Fraction of reactive silylene reaching the film in plasma-enhanced CVD

1. Statement

Silylene (SiH₂) is produced at a uniform rate in the gas between two parallel plates a distance L apart. It diffuses with diffusivity D, is destroyed in the gas at the first-order rate K, and is consumed by each plate with the wall loss speed h. Define

q = √(D/K),   u = L/(2q),   T = tanh u,   λ = D/(qh) = √(DK)/h.   (1)

The length q is the reaction-diffusion length, and u, T and λ are pure numbers. The gas temperature is written T_g. Under premises P1 to P5 of section 2, the fraction of the radicals produced that is consumed by the two surfaces together is

f = (2q/L) T/[1 + DT/(qh)].   (2)

Each plate takes f/2, and the fraction 1 − f reacts in the gas. A radical that strikes a plate, is reflected and then reacts in the gas counts as a gas-phase loss. If every radical consumed by a surface stays in the film growing there, f is the fraction deposited.

When the gap is wide compared with q, equation (2) tends to

f∞ = (2q/L)/(1 + λ).   (3)

In this limit a radical born at a distance d from a plate is consumed by that plate with probability exp(−d/q)/(1 + λ). The deposit is therefore supplied by a layer about q thick in front of each plate. The wall loss speed sets the yield of this layer through the factor 1/(1 + λ) and has no effect on its depth. If D varies with the pressure p as 1/p and K as p, then q shrinks as 1/p and λ stays constant, so that high pressure leads to the wide-gap limit, with f∞ proportional to 1/p.

2. Premises and conventions

P1. Geometry and state. The plates lie at x = −L/2 and x = +L/2. They are identical and of unlimited lateral extent, so all quantities depend on x alone. The gas is at rest, its temperature, pressure and silane density are uniform, and the radical density n(x) is steady.

P2. Source. The plasma produces G radicals per unit volume and time. G is independent of x and of n. The plasma enters the problem through G, and the radical, being neutral, feels no electric force.

P3. Gas-phase loss. The radical is dilute and is removed at the rate Kn per unit volume, with a constant K > 0. For removal by silane of number density n_g with an effective rate coefficient k, K = k n_g. The products of this reaction do not return the radical, and whatever they deposit is not counted in f.

P4. Transport. The radical flux in the +x direction is given by Fick's law, −D n′, with a constant D > 0. A prime denotes d/dx. This continuum law is applied up to the surfaces. With v̄ the mean thermal speed of the radical, the transport length ℓ = 3D/v̄ is taken to be shorter than both q and L.

P5. Surface loss. The net flux J of radicals into a plate equals h times the radical density at that plate, with a constant h > 0.

A further premise serves to express h through a reaction probability. Equation (2) does not depend on it.

P6. Surface kinetics. A radical that strikes a plate is consumed with probability β and otherwise returns to the gas. It is built into the film with probability s, where 0 ≤ s ≤ β ≤ 1 and β > 0. The velocity distribution at the plate is taken to be a Maxwellian at T_g with a correction linear in the drift velocity, as written in equation (4).

3. The wall loss speed

Let m be the mass of the radical and v its velocity component towards the plate. Put σ² = k_B T_g/m, where k_B is the Boltzmann constant. The normalised Maxwell distribution of v and the mean thermal speed are

Φ(v) = exp[−v²/(2σ²)]/(σ√(2π)),   v̄ = σ√(8/π) = √(8k_B T_g/(πm)).

By P6 the number of radicals per unit volume and unit interval of v at the plate is

F(v) = n Φ(v) (1 + wv/σ²).   (4)

Since Φ is even in v and has variance σ², the integral of F over all v is n, and the integral of vF is nw. Thus w is the drift velocity and the net flux into the plate is J = nw.

The flux Γ that strikes the plate is the integral of vF over positive v. The two half-range integrals needed are

∫ vΦ dv = σ/√(2π) = v̄/4,   ∫ v²Φ dv = σ²/2   (v from 0 to ∞),

and they give

Γ = n v̄/4 + J/2.

The plate consumes the share β of this flux, so J = βΓ = β(n v̄/4 + J/2). Collecting the terms in J gives J(1 − β/2) = β n v̄/4. This has the form required by P5, with

h = β v̄/(4 − 2β).   (5)

The speed h rises with β, from β v̄/4 at small β to v̄/2 at β = 1. Of the flux βΓ that is consumed, sΓ enters the film. The fraction of all radicals produced that ends in the films on the two plates is therefore (s/β) f.

4. The density profile

Consider a slice of gas between x and x + dx. By P4, diffusion brings in a net number D n″ dx of radicals per unit area and time. The plasma adds G dx and the gas-phase reaction removes Kn dx. In the steady state these contributions sum to zero:

D n″ − K n + G = 0.   (6)

At the right plate the flux into the surface is −D n′, and at the left plate it is +D n′. P5 then gives the boundary conditions

−D n′(L/2) = h n(L/2),   D n′(−L/2) = h n(−L/2).   (7)

Equations (6) and (7) have at most one solution. To see this, let δ(x) be the difference of two solutions. It obeys D δ″ − K δ = 0 and the conditions (7). Multiply this equation by δ, integrate across the gap, integrate the first term by parts and insert (7). The result is

D ∫ (δ′)² dx + K ∫ δ² dx + h[δ(L/2)² + δ(−L/2)²] = 0.

No term is negative, so each vanishes, and δ = 0 throughout the gap. The problem is unchanged when x is replaced by −x. Hence n(−x) is a solution whenever n(x) is, and by uniqueness n is even.

The constant G/K is a particular solution of (6). Since K/D = 1/q², the homogeneous equation has the solutions cosh(x/q) and sinh(x/q), and evenness excludes the second. With a constant A still to be found,

n(x) = (G/K)[1 − A cosh(x/q)].

For an even function the two conditions (7) are equivalent. At x = L/2, where x/q = u, the first of them reads

(D/q) A sinh u = h(1 − A cosh u).

Dividing by h and using λ = D/(qh) gives

λA sinh u = 1 − A cosh u,   so that   A = 1/(cosh u + λ sinh u).   (8)

The profile is therefore

n(x) = (G/K)[1 − cosh(x/q)/(cosh u + λ sinh u)].   (9)

Inside the gap cosh(x/q) ≤ cosh u, so n is positive and smaller than G/K. It is greatest at the midplane and falls towards each plate. Setting x = L/2 in (9) and dividing numerator and denominator by cosh u gives the density at the plates,

n_w = (G/K) λT/(1 + λT).   (10)

5. The fraction consumed by the surfaces

By P5 the flux into each plate is J = h n_w. The definitions (1) give hλ/K = D/(qK) = q, so (10) yields

J = G q T/(1 + λT).   (11)

Per unit plate area, the gap produces GL radicals in unit time and the two plates consume 2J. Their ratio is

f = 2J/(GL) = (2q/L) T/(1 + λT).

With λ = D/(qh) this is equation (2). The production rate G has cancelled, because the problem is linear in n.

The remainder is accounted for by the gas-phase reaction. The integral of cosh(x/q) across the gap is 2q sinh u, so (9) gives

K ∫ n dx = G(L − 2qA sinh u) = GL[1 − T/(u(1 + λT))] = GL(1 − f).

Surface loss and gas-phase loss thus add up to the production GL.

The reciprocal of f separates into two terms. From f = T/[u(1 + λT)] one has 1/f = u/T + uλ, and uλ = LD/(2q²h) = KL/(2h). Therefore

1/f = u coth u + KL/(2h).   (12)

The first term contains D and not h, and measures the competition of the gas-phase reaction with diffusion. The second contains h and not D, and measures its competition with the surface reaction.

The function u coth u tends to 1 as u tends to 0. Its derivative is (sinh u cosh u − u)/sinh²u, which is positive for u > 0 because sinh 2u > 2u. Since u = (L/2)√(K/D), equation (12) shows that f falls when K or L is increased and rises when D or h is increased. Dropping the positive second term of (12) gives the upper bound

f < T/u,   (13)

which f approaches as h tends to infinity. Because T is smaller than both u and 1, f is smaller than both 1 and 2q/L. No increase of the surface reactivity can raise the collected fraction above 2q/L.

6. Where the deposited radicals are born

Equation (2) gives the total collected. To find which parts of the gap supply it, replace G in (6) by an arbitrary source S(x) and keep the conditions (7):

D n″ − K n + S(x) = 0.

Introduce the auxiliary function

P(x) = A cosh(x/q) = cosh(x/q)/(cosh u + λ sinh u).   (14)

It satisfies D P″ = K P. At the right plate D P′ = (D/q) A sinh u = hλA sinh u, and by (8) this equals h(1 − P). Since P is even,

D P′(L/2) = h[1 − P(L/2)],   −D P′(−L/2) = h[1 − P(−L/2)].   (15)

Multiply S = K n − D n″ by P and use K P = D P″:

P S = D(n P″ − P n″) = D (n P′ − P n′)′.

The integral of P S across the gap is thus the value of D(n P′ − P n′) at the right plate minus its value at the left plate. By (7) and (15), the value at the right plate is h n(1 − P) + h n P = h n(L/2). In the same way the value at the left plate is −h n(−L/2). Hence

h n(L/2) + h n(−L/2) = ∫ P(x) S(x) dx.   (16)

The left side is the total flux consumed by the plates. If the source is concentrated in a thin sheet at x₀, equation (16) says that the share P(x₀) of its output is consumed by the plates. P(x₀) is therefore the probability that a radical born at x₀ is lost at a surface and not in the gas. For the uniform source, (16) states that f is the average of P across the gap. This average is A sinh u/u, in agreement with (2). Comparison of (9) with (14) also gives

n(x) = (G/K)[1 − P(x)].

Let d = L/2 − |x| be the distance of the birthplace from the nearer plate, with 0 ≤ d ≤ L/2. Then

P = cosh(u − d/q)/(cosh u + λ sinh u).   (17)

For a uniform source the birthplaces of the collected radicals are distributed in proportion to P. Let W(d) be the share of the collected radicals that were born within the distance d of a plate. It is the integral of (17) from 0 to d divided by the integral from 0 to L/2. The denominator of (17) cancels, and

W(d) = [sinh u − sinh(u − d/q)]/sinh u.   (18)

This expression does not contain h. The surface reactivity changes the number of radicals collected and leaves the distribution of their birthplaces unchanged.

Expanding sinh(u − d/q) with the addition theorem, and using cosh u = sinh u + exp(−u), turns (18) into

W(d) = 1 − exp(−d/q) + exp(−u) sinh(d/q)/sinh u.   (19)

The last term is not negative. For any gap wide enough to contain these distances, at least 63.2 % of the collected radicals are thus born within q of a plate, and at least 95.0 % within 3q.

The mean distance of birth follows from the same weight. With d running from 0 to L/2, the integral of cosh(u − d/q) is q sinh u. An integration by parts gives q²(cosh u − 1) for the integral of d·cosh(u − d/q). Their ratio is

⟨d⟩ = q (cosh u − 1)/sinh u = q tanh(u/2).   (20)

The mean distance of birth is smaller than q for every gap. It tends to L/4 for small u, which is the value for birthplaces spread evenly over the gap, and to q for large u.

7. Limiting cases

Long-lived radicals (u ≪ 1). The expansion u coth u = 1 + u²/3 + O(u⁴), with u²/3 = KL²/(12D), turns (12) into

1/f = 1 + Kτ + O(u⁴),   τ = L²/(12D) + L/(2h).   (21)

The time τ has a direct meaning. For K = 0 the solution of (6) and (7) is

n₀(x) = G(L²/4 − x²)/(2D) + GL/(2h).

Its average across the gap is Gτ. Thus τ is the number of radicals present divided by their rate of production, which is their mean residence time when the plates are the sole sink. Nearly all radicals are collected when Kτ ≪ 1. Small u does not suffice for this, because a small h can make KL/(2h) large.

Short-lived radicals (u ≫ 1). Here T tends to 1, and (2) becomes (3). The error of this replacement follows from (12). Since 1/f∞ = u(1 + λ), the difference 1/f − 1/f∞ equals u(coth u − 1), and

f∞/f − 1 = 2/[(1 + λ)(exp(2u) − 1)].   (22)

Equation (3) therefore overestimates f by a relative amount that decays as exp(−L/q).

In the same limit, at fixed d/q, the growing exponentials dominate the numerator and the denominator of (17). Together with (11) this gives

P → exp(−d/q)/(1 + λ),   J → Gq/(1 + λ).   (23)

The flux no longer depends on L. At fixed G, widening the gap adds radicals that react in the gas and leaves the flux to the plates unchanged, which is why f∞ falls as 1/L. For λ ≪ 1 each plate collects as many radicals as are produced in a layer of thickness q. For λ ≫ 1 the flux tends to Gq/λ = hG/K, which is the wall loss speed times the density G/K set by the gas-phase balance.

Which of these two cases applies is tied to β. Inserting (5) and D = ℓv̄/3 into the definition of λ gives

λ = [2(2 − β)/(3β)] ℓ/q.   (24)

Solving λ > 1 for β shows that the surface reaction cuts the wide-gap yield to less than half of its bound 2q/L when β < 4ℓ/(3q + 2ℓ).

8. Dependence on pressure

Hold T_g, L and β fixed, so that h is fixed by (5). Take as an added premise that D is proportional to 1/p and K to p^a. For an ideal gas n_g = p/(k_B T_g), so a = 1 describes a rate coefficient k that is independent of pressure, and a = 2 describes one that is proportional to pressure. The definitions (1) then give

q ∝ p^(−(a+1)/2),   λ ∝ p^((a−1)/2).

Let u₀ and λ₀ be the values at a reference pressure p₀, and put r = p/p₀. Then u = u₀ r^((a+1)/2), and

1/f∞ = u₀ r^((a+1)/2) + u₀λ₀ r^a.   (25)

For both exponents, raising the pressure increases u and drives the system towards the wide-gap limit, in which the supplying layers are about q thick. For a = 1, λ and ℓ/q are constant, and the layer thickness and f∞ both fall as 1/p. For a = 2, the layer thickness falls as p^(−3/2), while λ and ℓ/q grow as √p. Equation (25) then applies over the range of pressure in which ℓ remains shorter than q, as P4 requires.

9. Numerical illustration: SiH₂ in pure silane at 0.1 mbar

Take silane as an ideal gas at p = 0.1 mbar and T_g = 500 K between plates L = 40 mm apart. The mass of SiH₂ is m = 30 amu. The following are assumed parameters of a model system, and the results are those of this model:

• diffusivity at this pressure and temperature, D = 3000 cm²/s;
• effective rate coefficient for removal by silane at this pressure and temperature, k = 5 × 10⁻¹² cm³/s;
• surface loss probability β = 0.6, with s = β, so that every radical consumed at a plate enters the film;
• production rate G = 10¹⁵ cm⁻³ s⁻¹.

The silane density is n_g = p/(k_B T_g) = 1.45 × 10¹⁵ cm⁻³. The gas-phase loss rate is K = k n_g = 7240 s⁻¹, which corresponds to a lifetime 1/K of 0.138 ms. Equation (1) gives

q = 6.44 mm,   u = 3.11,   T = 0.996.

The mean thermal speed is v̄ = 594 m/s, and (5) gives h = 127 m/s. Hence λ = 0.366. The transport length is ℓ = 1.52 mm, so that ℓ/q = 0.235 and ℓ/L = 0.0379. Both ratios are below 1, as P4 requires. The radical density is bounded by G/K = 1.38 × 10¹¹ cm⁻³, which is 9.5 × 10⁻⁵ times the silane density, in keeping with the dilution assumed in P3.

Equation (2) now gives

f = 0.322 × 0.996/(1 + 0.365) = 0.235.

The two terms of 1/f in (12) are u coth u = 3.12 and KL/(2h) = 1.14, so the diffusion term is the larger. The bound (13) is T/u = 0.321. The wide-gap formula (3) gives f∞ = 0.236, which by (22) is too high by 0.29 %. By (11), each plate receives J = 4.70 × 10¹⁴ radicals per cm² and second, and by (10) the density at the plates is n_w = 3.69 × 10¹⁰ cm⁻³.

Equations (17) and (18) give the probability of deposition P and the cumulative share W as functions of the distance of birth from the nearer plate:

Distance | d in mm | P | W
at the plate | 0 | 0.733 | 0
q | 6.44 | 0.273 | 0.637
2q | 12.9 | 0.110 | 0.879
midplane | 20 | 0.0654 | 1

The mean distance of birth of the deposited radicals is ⟨d⟩ = 5.88 mm by (20). The two layers of thickness q occupy 32.2 % of the gap and supply 63.7 % of the silylene that is deposited. Of all the silylene produced in this model, 76.5 % reacts in the gas and 23.5 % enters the films, 11.7 % on each plate.

How does the collected fraction depend on the gap, and how wide must the gap be for the wide-gap formula to hold? The plot shows f against L at fixed q = 6.44 mm and λ = 0.366: it stays below the bound T/u, follows 1/(1 + Kτ) in narrow gaps and passes over, near L = 2q, to f∞, which falls as 1/L. By (22), f∞ is too high by 23 % at L = 2q and by only 2.7 % at L = 4q.

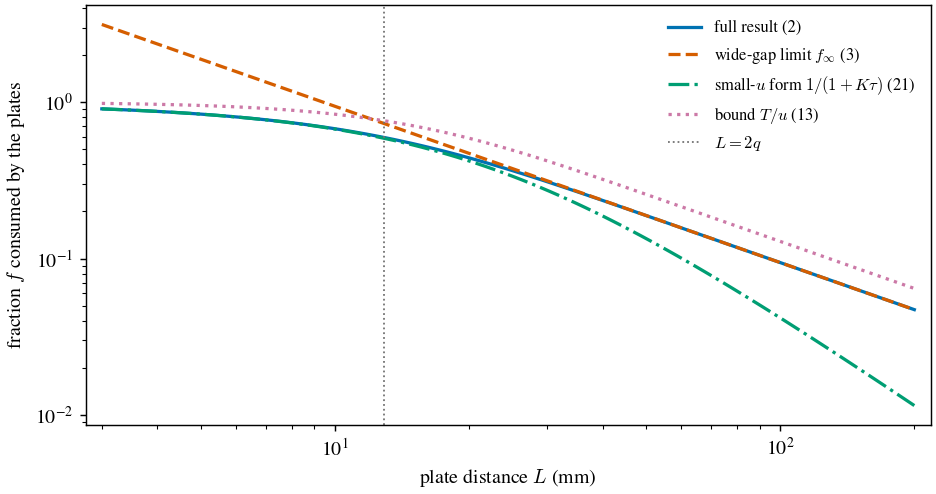

